## Charge noise linear in temperature, and a dot with five fluctuators

### Thermal fluctuators

Let the level of a silicon quantum dot be shifted by $\sum_i v_i n_i$, where $n_i\in\{0,1\}$ is the state of a two-level charge fluctuator and $v_i$ is the full shift between its two states. The fluctuators are taken to be independent Markov processes in equilibrium at temperature $T$, unaffected by the dot. State 1 lies $E_i\ge0$ above state 0, so its occupation is $p_i=1/(1+e^{E_i/k_BT})$. Detailed balance is satisfied by an upward rate $\Gamma_ip_i$ and a downward rate $\Gamma_i(1-p_i)$. In this model $E_i$, $v_i$ and $\Gamma_i$ do not depend on $T$.

A disturbed occupation relaxes at the sum $\Gamma_i$ of the two rates. The autocovariance of the shift at lag $\tau$ is therefore $w_ie^{-\Gamma_i|\tau|}$, with the weight

$$w_i(T)=v_i^2\,p_i(1-p_i)=\frac{v_i^2}{4}\,\mathrm{sech}^2\frac{E_i}{2k_BT}.\tag{1}$$

The sign of $v_i$ drops out, and we take $v_i>0$. The one-sided spectrum is four times the cosine transform of the autocovariance over $\tau>0$. With corner frequencies $f_i=\Gamma_i/2\pi$, the spectrum and the total variance are

$$S(f)=\frac{2}{\pi}\sum_i\frac{w_i\,f_i}{f_i^2+f^2},\qquad V=\int_0^\infty S\,df=\sum_iw_i.\tag{2}$$

### The linear law and its scatter

Consider an ensemble of devices, each with $N$ splittings drawn independently and uniformly from $0\le E\le E_m$, so that their density is $P_0=N/E_m$. Shifts and rates are drawn independently of the splittings and of each other. With $t=\tanh(E_m/2k_BT)$, the mean variance is

$$\overline V=\frac{P_0\langle v^2\rangle}{4}\int_0^{E_m}\mathrm{sech}^2\frac{E}{2k_BT}\,dE=\tfrac12P_0\langle v^2\rangle\,k_BT\;t.\tag{3}$$

For $k_BT\ll E_m$, $t\to1$ and $\overline V$ is linear in $T$. The average over rates multiplies $\overline V$ by a function of frequency alone, so $\overline S$ is linear in $T$ too. For corners uniform in $\ln f_i$ between $f_L$ and $f_H$, with $\Lambda=\ln(f_H/f_L)$,

$$\overline S=\frac{2\overline V}{\pi\Lambda f}\left(\arctan\frac{f_H}{f}-\arctan\frac{f_L}{f}\right)\;\to\;\frac{P_0\langle v^2\rangle k_BT}{2\Lambda f},\tag{4}$$

where the limit requires $f_L\ll f\ll f_H$ and $k_BT\ll E_m$.

Since $V$ is a sum of $N$ independent terms, its variance between devices is $N(\langle w^2\rangle-\langle w\rangle^2)$. The integral of $\mathrm{sech}^4(E/2k_BT)$ over the window is $2k_BT(t-t^3/3)$, which gives

$$\frac{\operatorname{Var}V}{\overline V^{\,2}}=\frac{\kappa\,(1-t^2/3)}{2P_0k_BT\,t}-\frac1N,\qquad\kappa=\frac{\langle v^4\rangle}{\langle v^2\rangle^2}\ge1.\tag{5}$$

For $t\to1$ this becomes $(\kappa E_m/3k_BT-1)/N$. The variance of a single device thus stays close to the linear law when $N/\kappa\gg E_m/k_BT\gg1$.

### The problem

A model dot has five fluctuators with known corner frequencies. Its spectrum is read at those frequencies at $T_a$ = 0.2 K and $T_b=2T_a$ = 0.4 K. The readings below are made up for the exercise and rounded to three figures. Each has an independent relative standard error $\epsilon$ = 1 %, while frequencies and temperatures are taken as free of error.

| $j$ | $f_j$ (Hz) | $f_jS(f_j)$ at $T_a$ (μeV²) | $f_jS(f_j)$ at $T_b$ (μeV²) |
|---|---|---|---|
| 1 | 0.1 | 0.0387 | 0.0897 |
| 2 | 1 | 0.0672 | 0.101 |
| 3 | 10 | 0.0316 | 0.0818 |
| 4 | 100 | 0.0581 | 0.100 |
| 5 | 1000 | 0.0205 | 0.0538 |

The linear law would double every reading between $T_a$ and $T_b$, but the ratios run from 1.50 to 2.62. Find the five splittings and five shifts with their errors, and decide whether the total variance is linear in $T$.

### Inversion

At either temperature, Eq. (2) is a linear system for the weights:

$$y_j\equiv\pi f_jS(f_j)=\sum_iK_{ji}w_i,\qquad K_{ji}=\frac{2f_if_j}{f_i^2+f_j^2}.$$

The diagonal entries of $K$ are 1, and the off-diagonal entries of a row sum to at most 0.436. Being diagonally dominant, $K$ has an inverse $M$. The weights at the two temperatures are $w_a=My_a$ and $w_b=My_b$.

For one fluctuator, drop the index $i$ and put $u=E/2k_BT_b$. The shift cancels from the ratio

$$r=\frac{w_b}{w_a}=\frac{\cosh^22u}{\cosh^2u}.$$

Since $\cosh2u=2\cosh^2u-1$, this is a quadratic equation for $\cosh u$. For positive weights with $r>1$, its positive root gives the unique solution

$$\cosh u=\frac{\sqrt r+\sqrt{r+8}}{4},\qquad E=2k_BT_b\,u,\qquad v=2\sqrt{w_b}\,\cosh u.\tag{6}$$

### Propagation of errors

We work to first order in $\epsilon$. From $\delta w=M\,\delta y$, the weights at one temperature have the covariance

$$C_{il}=\epsilon^2\sum_jM_{ij}M_{lj}\,y_j^2$$

and the relative errors $\eta_i=\sqrt{C_{ii}}/w_i$. The two temperatures use separate readings, so their errors are independent.

Differentiating $\ln r$ gives

$$\delta u=\frac{\delta\ln w_b-\delta\ln w_a}{D},\qquad D=4\tanh2u-2\tanh u,$$

and hence

$$\sigma_E=\frac{2k_BT_b}{D}\sqrt{\eta_a^2+\eta_b^2}.\tag{7}$$

As $u\to0$, $D\to6u$, so at fixed $\eta_a$ and $\eta_b$ the relative error $\sigma_E/E$ grows as $u^{-2}$.

At any other temperature, Eq. (1) gives $w(T)=w_b\cosh^2u/\cosh^2\theta u$ with $\theta=T_b/T$. Varying its logarithm and inserting $\delta u$ yields

$$\delta\ln w(T)=\lambda\,\delta\ln w_a+(1-\lambda)\,\delta\ln w_b,\qquad\lambda=\frac{2\theta\tanh\theta u-2\tanh u}{D}.\tag{8}$$

At $\theta=0$ the weight is $v^2/4$ and $\lambda$ takes the value $\lambda_0=-2\tanh u/D$. The error of the shift follows:

$$\frac{\sigma_v}{v}=\frac12\sqrt{\lambda_0^2\eta_a^2+(1-\lambda_0)^2\eta_b^2}.\tag{9}$$

Equations (6), (7) and (9) give these results.

| $i$ | $w_a$ (μeV²) | $w_b$ (μeV²) | $\eta_a$ (%) | $\eta_b$ (%) | $E$ (μeV) | $v$ (μeV) |
|---|---|---|---|---|---|---|
| 1 | 0.0839 | 0.232 | 1.6 | 1.3 | 46.4 ± 0.6 | 1.189 ± 0.013 |
| 2 | 0.186 | 0.236 | 1.2 | 1.5 | 20.1 ± 0.9 | 1.013 ± 0.011 |
| 3 | 0.0271 | 0.153 | 4.5 | 1.9 | 67.4 ± 1.5 | 1.185 ± 0.026 |
| 4 | 0.167 | 0.256 | 1.2 | 1.4 | 27.6 ± 0.7 | 1.094 ± 0.011 |
| 5 | 0.0303 | 0.115 | 2.5 | 1.6 | 55.7 ± 0.9 | 0.911 ± 0.013 |

Fluctuator 2 has the smallest splitting and the largest relative error in $E$. Fluctuator 3 has the largest splitting and the largest absolute error in $E$. At $T_a$ it supplies 27 % of the reading at its own corner, and subtracting the other four contributions amplifies the relative error of its weight.

The readings were made from assumed splittings of 47, 19, 68, 28 and 55 μeV and assumed shifts of 1.2, 1.0, 1.2, 1.1 and 0.90 μeV, with offsets added to represent measurement error. All ten inferred values lie within two standard errors of these.

### Deviation from linearity

Summing Eq. (8) over the fluctuators, with the correlations between their weights retained, gives the error of the total variance:

$$\sigma_V^2=G_a^{\mathsf T}C_aG_a+G_b^{\mathsf T}C_bG_b,\qquad G_{a,i}=\frac{\lambda_iw_i(T)}{w_{a,i}},\quad G_{b,i}=\frac{(1-\lambda_i)\,w_i(T)}{w_{b,i}}.$$

The local temperature exponent follows from Eq. (1):

$$\beta=\frac{d\ln V}{d\ln T}=\frac1V\sum_iw_i\,2x_i\tanh x_i,\qquad x_i=\frac{E_i}{2k_BT}.$$

It is a weighted mean of $2x_i\tanh x_i$. For a finite set of nonzero splittings it therefore diverges as $T\to0$ and vanishes as $T\to\infty$. The inferred parameters give the following values, of which the first and last rows are predictions of the model.

| $T$ (K) | $V/T$ (μeV²/K) | $\beta$ |
|---|---|---|
| 0.1 | 1.359 ± 0.059 | 2.49 |
| 0.2 | 2.472 ± 0.012 | 1.38 |
| 0.4 | 2.477 ± 0.011 | 0.65 |
| 0.8 | 1.638 ± 0.013 | 0.21 |

The ratio $V(T_b)/V(T_a)$ = 2.004 ± 0.013 agrees with 2 within its error, yet $V$ is not linear in $T$. The two temperatures straddle a maximum of $V/T$ at 0.28 K, where $\beta$ passes through 1. At 0.1 K and at 0.8 K, $V/T$ lies below its value at $T_a$ by more than ten of its own standard errors.

Summing the weights of Eq. (1), with the inferred $E_i$ and $v_i$ held fixed, gives $V/T$ at any temperature; the figure shows it together with its five terms $w_i/T$. Each term peaks at a temperature proportional to its splitting, and the five add up to a single maximum at 0.28 K. The horizontal line, a linear law drawn through the value at $T_a$, meets the total again close to $T_b$, so these two temperatures alone do not reveal the fall on either side.

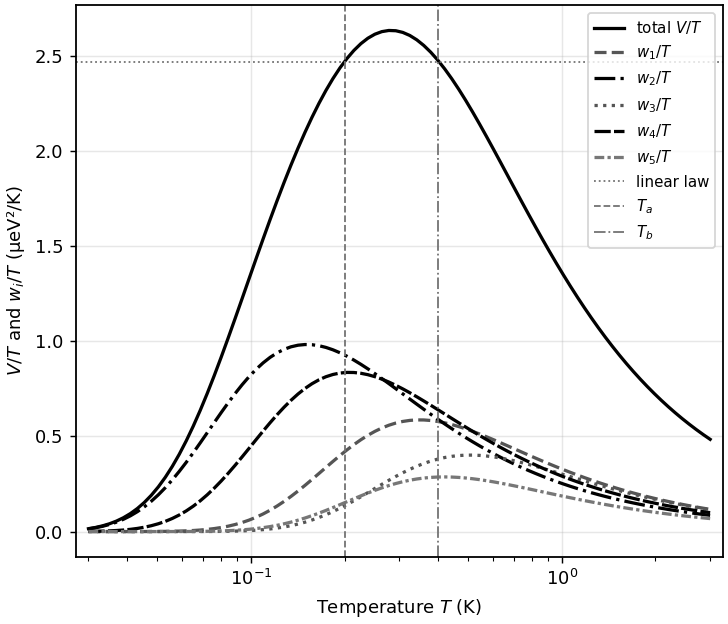

Finally, suppose that $V(T_a)$ is used in Eq. (3) to estimate the ensemble coefficient $P_0\langle v^2\rangle$, with an assumed window $E_m$ = 80 μeV that contains all five splittings. The readings contribute a relative error of 0.47 %. For $N=5$ and $\kappa\ge1$, Eq. (5) gives a scatter between devices of at least 35 %. The uncertainty of that coefficient is thus dominated by the sampling of five fluctuators.